## When does converting the contact region pay?

**Student:** I have a 2H MoS2 sheet with metal contacts. Lithium intercalation can turn the part beneath the metal into 1T MoS2. If the converted part has a lower sheet resistance and a lower contact resistivity, why would I need a calculation before converting it?

**Lecturer:** Because conversion also creates a boundary between 1T and 2H, and the whole current must cross it. Let us give each piece a symbol. Under the metal, the sheet has sheet resistance $R$, and the interface to the metal has contact resistivity $\rho$. Subscripts H and T mark the original and the converted region. The boundary has a resistance $r_b$, already multiplied by the device width, as are all contact resistances below.

The premises are ohmic elements, uniform sheets, a metal at one potential, and current that varies along one direction only. The phase boundary lies at the metal edge.

**Student:** Then the contact itself is just $\rho$ divided by its length?

**Lecturer:** That would require the same current density everywhere under the metal. Let $x$ run from the channel-side edge into a contact of length $L$. Call the sheet current per width $i(x)$ and the sheet potential relative to the metal $v(x)$. Ohm's law along the sheet and through the interface gives

$$\frac{dv}{dx}=-R\,i,\qquad \frac{di}{dx}=-\frac{v}{\rho}.$$

Together they give $i''=i/\lambda^2$ with the transfer length $\lambda=\sqrt{\rho/R}$. With $i(0)=I$ and $i(L)=0$,

$$i(x)=I\,\frac{\sinh[(L-x)/\lambda]}{\sinh(L/\lambda)},\qquad \frac{v(0)}{I}=\sqrt{\rho R}\,\coth\frac{L}{\lambda}.$$

For $L\gg\lambda$ the hyperbolic cotangent tends to 1, and the contact contributes $C=\sqrt{\rho R}$.

**Student:** So before conversion I pay $C_H=\sqrt{\rho_HR_H}$, and afterwards $C_T=\sqrt{\rho_TR_T}$ plus the boundary?

**Lecturer:** Yes. The boundary is in series with the converted contact, so the new total is $C_X=C_T+r_b$. Conversion lowers the contact resistance if and only if $C_X<C_H$, that is,

$$r_b<t,\qquad t=\sqrt{\rho_HR_H}-\sqrt{\rho_TR_T}.$$

I call $M=t-r_b=C_H-C_X$ the margin. A positive margin means that conversion pays.

## The data

**Student:** None of these five parameters is printed on my device. How do I get them?

**Lecturer:** From three sets of strips, each with two identical contacts separated by a metal-to-metal gap $d$. Set H is 2H throughout. Set X is converted under the metal and 2H in the gap. Set T is 1T throughout. The quantity $y$ is the total resistance times the width. These readings were made up for this exercise and rounded as data are:

| $d$ (µm) | $y_H$ (Ω mm) | $y_X$ (Ω mm) | $y_T$ (Ω mm) |
|---|---|---|---|
| 0.2 | 8.3 | 7.5 | 0.83 |
| 0.4 | 11.8 | 11.3 | 1.20 |
| 0.6 | 16.1 | 15.4 | 1.64 |
| 0.8 | 20.1 | 19.2 | 2.01 |
| 1.0 | 23.7 | 22.9 | 2.43 |

One Ω mm is one kΩ µm. Each reading in sets H and X has a standard error $\sigma$ of 0.2 Ω mm, and each in set T a standard error $\tau$ of 0.02 Ω mm, rounding included. All errors are independent with zero mean. Each contact is 1.0 µm long. The gate voltage is the same throughout, and each phase has the same sheet resistance under the metal as in a gap.

**Student:** Then every set is a straight line?

**Lecturer:** Yes, because each strip is a series circuit:

$$y_H=2C_H+R_Hd,\qquad y_X=2(C_T+r_b)+R_Hd,\qquad y_T=2C_T+R_Td.$$

The slopes give the sheet resistances. Half of each intercept gives a contact resistance.

## A first attempt that does not decide

**Student:** I would fit H and X separately and compare the intercepts.

**Lecturer:** Let us see what that yields. For a line $y=a+bd$ with $n$ readings, write $\bar d$ for the mean gap, $D_i=d_i-\bar d$ and $S=\sum_iD_i^2$. Least squares gives

$$\hat b=\frac{1}{S}\sum_iD_iy_i,\qquad \hat a=\bar y-\hat b\,\bar d.$$

Since $\sum_iD_i=0$, the errors of $\bar y$ and $\hat b$ are uncorrelated. Their variances are $\sigma^2/n$ and $\sigma^2/S$, so

$$\operatorname{Var}\hat a=\sigma^2\left(\frac1n+\frac{\bar d^{\,2}}{S}\right).$$

The separate intercepts are 4.27 Ω mm for H and 3.65 Ω mm for X. Half their difference is a margin of 0.31 Ω mm with a standard error of 0.15 Ω mm.

**Student:** That is positive. Am I done?

**Lecturer:** Let us require three standard errors before we call the sign settled. You have 2.1.

**Student:** So I need more devices?

**Lecturer:** First use what you have already assumed. The gaps in H and X are both 2H at the same gate voltage, so both lines have the slope $R_H$. Your separate fits allowed two slopes, and the error of each was carried all the way back to $d=0$.

**Student:** Isn't a common slope a convenient wish? The fitted slopes could contradict it.

**Lecturer:** They could, so compare them. They are 19.6 kΩ and 19.4 kΩ per square. Their difference has a standard error of $\sigma\sqrt{2/S}$, which is 0.45 kΩ. The observed difference is smaller than that, so the data do not contradict the premise.

## The fit with a common slope

**Lecturer:** Minimise the sum of squared residuals of both sets with two intercepts and one slope. Setting the derivatives with respect to the intercepts to zero gives $\hat a_H=\bar y_H-\hat R_H\bar d$ and $\hat a_X=\bar y_X-\hat R_H\bar d$. The derivative with respect to the slope then gives

$$\hat R_H=\frac{1}{2S}\sum_iD_i\,(y_{H,i}+y_{X,i}).$$

Subtract the intercepts.

**Student:** The slope drops out! I get

$$\hat M=\frac{\hat a_H-\hat a_X}{2}=\frac{\bar y_H-\bar y_X}{2}.$$

**Lecturer:** And the error follows at once. The two means are independent, each with variance $\sigma^2/n$, so

$$\operatorname{Var}\hat M=\frac14\cdot\frac{2\sigma^2}{n}=\frac{\sigma^2}{2n}.$$

The margin is 0.37 Ω mm with a standard error of 0.063 Ω mm. That is 5.9 standard errors.

**Student:** The same readings now decide the question. Where did the extra information come from?

**Lecturer:** From the premise of a common slope. Two strips with equal gaps have the same channel resistance, so their difference is $2M$ at every gap. Averaging the differences requires no extrapolation.

**Student:** Set T hasn't appeared. Was it wasted?

**Lecturer:** The sign of $M$ does not need it. The split of $C_X$ into $C_T$ and $r_b$ does. The fit of T gives an intercept $\hat a_T$ and a slope $\hat R_T$, and then

$$\hat r_b=\frac{\hat a_X-\hat a_T}{2},\qquad \hat t=\frac{\hat a_H-\hat a_T}{2}.$$

The contact resistances are $C_H$ = 2.17 Ω mm, $C_X$ = 1.79 Ω mm and $C_T$ = 0.209 Ω mm. Hence $r_b$ is 1.59 Ω mm, against a threshold $t$ of 1.96 Ω mm.

**Student:** So the boundary takes back most of what the better contact saves?

**Lecturer:** It takes back the fraction $r_b/t$, which is 0.81. The remainder is the margin.

## Why the errors cannot simply be added

**Student:** Let me challenge your small error. Both $r_b$ and $t$ come from intercepts, and intercepts are uncertain. If I add their variances, don't I get a larger error for the margin?

**Lecturer:** You do, and the sum leaves out a covariance. The common slope has variance $\sigma^2/(2S)$, so both quantities have the variance

$$V=\frac14\left[\sigma^2\left(\frac1n+\frac{\bar d^{\,2}}{2S}\right)+\tau^2\left(\frac1n+\frac{\bar d^{\,2}}{S}\right)\right].$$

Its square root is 0.081 Ω mm. But an error in $\hat R_H$ shifts $\hat a_H$ and $\hat a_X$ equally, and an error in $\hat a_T$ enters both $\hat r_b$ and $\hat t$. The covariance is therefore

$$K=\frac14\left[\frac{\sigma^2\bar d^{\,2}}{2S}+\tau^2\left(\frac1n+\frac{\bar d^{\,2}}{S}\right)\right].$$

**Student:** Then the variance of the difference is $2V-2K$, and everything except the $1/n$ term in $\sigma^2$ cancels. That returns $\sigma^2/(2n)$.

**Lecturer:** Exactly so. The correlation coefficient $K/V$ is 0.70. Ignoring it would give a standard error of 0.11 Ω mm for the margin instead of 0.063 Ω mm.

## The contact resistivities

**Student:** I also want $\rho_H$ and $\rho_T$. From $a=2\sqrt{\rho R}$ and $b=R$ I find $\rho=a^2/(4b)$. May I combine the relative errors of $a$ and $b$ in quadrature?

**Lecturer:** What happens to the intercept if the slope comes out too large?

**Student:** The line turns about its centre, so the intercept comes out too small. They are anticorrelated.

**Lecturer:** And $\rho$ has $a$ in the numerator and $b$ in the denominator, so the two errors push it the same way. To first order,

$$\frac{\delta\rho}{\rho}=2\,\frac{\delta a}{a}-\frac{\delta b}{b},$$

$$\frac{\operatorname{Var}\hat\rho}{\rho^2}=\frac{4\operatorname{Var}\hat a}{a^2}+\frac{\operatorname{Var}\hat b}{b^2}-\frac{4\operatorname{Cov}(\hat a,\hat b)}{ab}.$$

For set T, $\operatorname{Cov}(\hat a,\hat b)=-\tau^2\bar d/S$. For H with the common slope it is $-\sigma^2\bar d/(2S)$. Both are negative, so the last term raises the variance. The full list is:

| Parameter | Estimate | Standard error |
|---|---|---|
| $R_H$ (kΩ per square) | 19.4 | 0.22 |
| $R_T$ (kΩ per square) | 2.00 | 0.032 |
| $\rho_H$ (Ω µm²) | 241 | 20 |
| $\rho_T$ (Ω µm²) | 21.9 | 2.5 |
| $r_b$ (Ω mm) | 1.59 | 0.081 |

**Student:** You used the long-contact formula to find $\rho$. Isn't it circular to use that $\rho$ to show that the contact is long?

**Lecturer:** It would be without a bound. For any contact length, half the intercept divided by the slope is an apparent transfer length

$$\lambda_a=\lambda\coth\frac{L}{\lambda}\ge\lambda.$$

The true $\lambda$ is therefore no larger than the apparent one. The relative excess over the long-contact value is

$$\coth\frac{L}{\lambda}-1=\frac{2}{e^{2L/\lambda}-1},$$

which grows with $\lambda$. Inserting $\lambda_a$ thus gives an upper bound. The fitted $\lambda_a$ is 111 nm for H and 104 nm for T. The bounds are 3.1 × 10⁻⁸ and 9.7 × 10⁻⁹, so at these fitted values the long-contact formula is justified.

## What if the lengths are wrong?

**Student:** You have treated the gaps as perfectly known. Suppose every true gap is longer than its listed value by the same $\delta$.

**Lecturer:** Then each intercept rises by its slope times $\delta$. The H and X intercepts rise equally, so $M$ stays put. But $\hat r_b$ and $\hat t$ both rise by $(R_H-R_T)\delta/2$. For an assumed $\delta$ of 10 nm, that is 0.087 Ω mm.

**Student:** So the decision is immune to length errors?

**Lecturer:** To that one. Now suppose the lithium has converted the sheet a distance $u$ beyond each metal edge in set X, with $2u$ less than the shortest gap. What is the total resistance?

**Student:** Two contacts, two boundaries, two pieces of 1T of length $u$, and 2H over the remaining $d-2u$:

$$y_X=2(C_T+r_b+R_Tu)+R_H(d-2u).$$

The slope is still $R_H$. The straight-line fit cannot reveal $u$!

**Lecturer:** Right. Collect the constant terms and the fit reports

$$r_b^{\text{fit}}=r_b-(R_H-R_T)\,u.$$

Here $R_H>R_T$, so the fitted boundary resistance is too small, and the fitted margin is too large by the same amount. Part of the apparent gain comes from replacing 2H channel with 1T.

**Student:** But the converted strips still measure lower. Why should I care where the gain comes from?

**Lecturer:** For strips with that same overhang, you need not: they gain the measured $M$. For a contact that ends at the phase boundary, you must, because the overhang is absent there. Its margin is $M^{\text{fit}}-(R_H-R_T)u$, which vanishes at

$$u_0=\frac{M^{\text{fit}}}{R_H-R_T}.$$

The mean difference that sets $M^{\text{fit}}$ is uncorrelated with both slopes, so to first order

$$\left(\frac{\sigma_{u_0}}{u_0}\right)^2=\frac{\sigma^2/(2n)}{(M^{\text{fit}})^2}+\frac{\sigma^2/(2S)+\tau^2/S}{(R_H-R_T)^2}.$$

This gives $u_0$ = 21 nm with a standard error of 3.6 nm.

How large may the overhang in the measured strips be before we can no longer say that a contact ending at the phase boundary gains? The plot shows its margin $M^{\text{fit}}-(R_H-R_T)u$ against $u$, with $M^{\text{fit}}$ fixed at 0.37 Ω mm and $R_H-R_T$ at 17.4 kΩ per square, and with outer curves three standard errors above and below. The margin itself vanishes at $u_0$, but the lower curve reaches zero well before that and the upper one only well after it, and between these two crossings the sign is not settled.

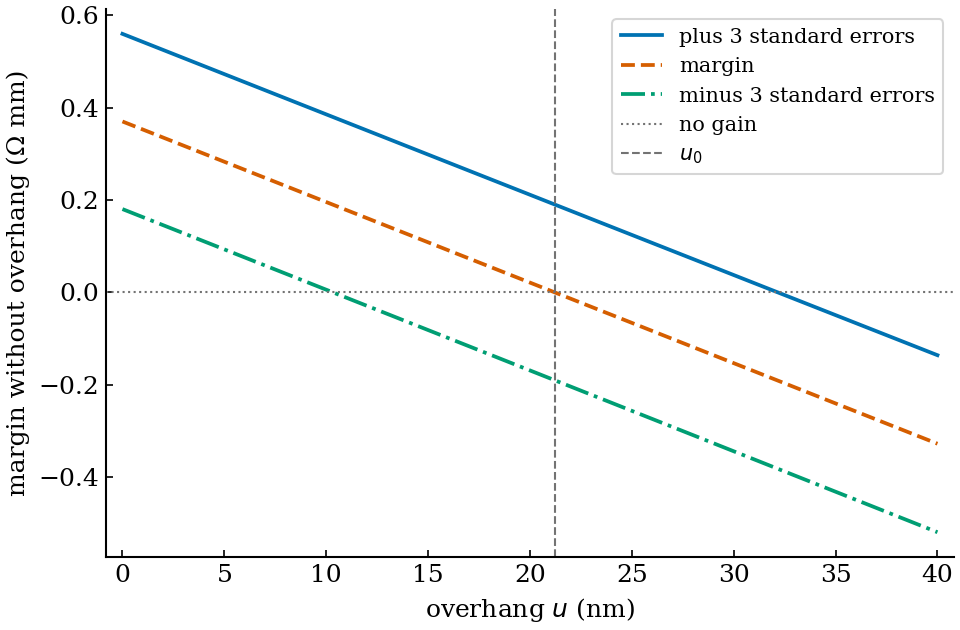

**Student:** Then my answer has two parts. With the boundary at the metal edge, $r_b$ lies below the threshold by 5.9 standard errors, so conversion pays. If the boundary lies beyond the edge by more than about $u_0$, the same readings mean that a contact ending at the boundary would lose.

**Lecturer:** And each part calls for its own measurement. More pairs of H and X strips reduce $\sigma_M$ as $1/\sqrt n$, but they leave the shift $(R_H-R_T)u$ unchanged. To remove that shift, you must locate the phase boundary.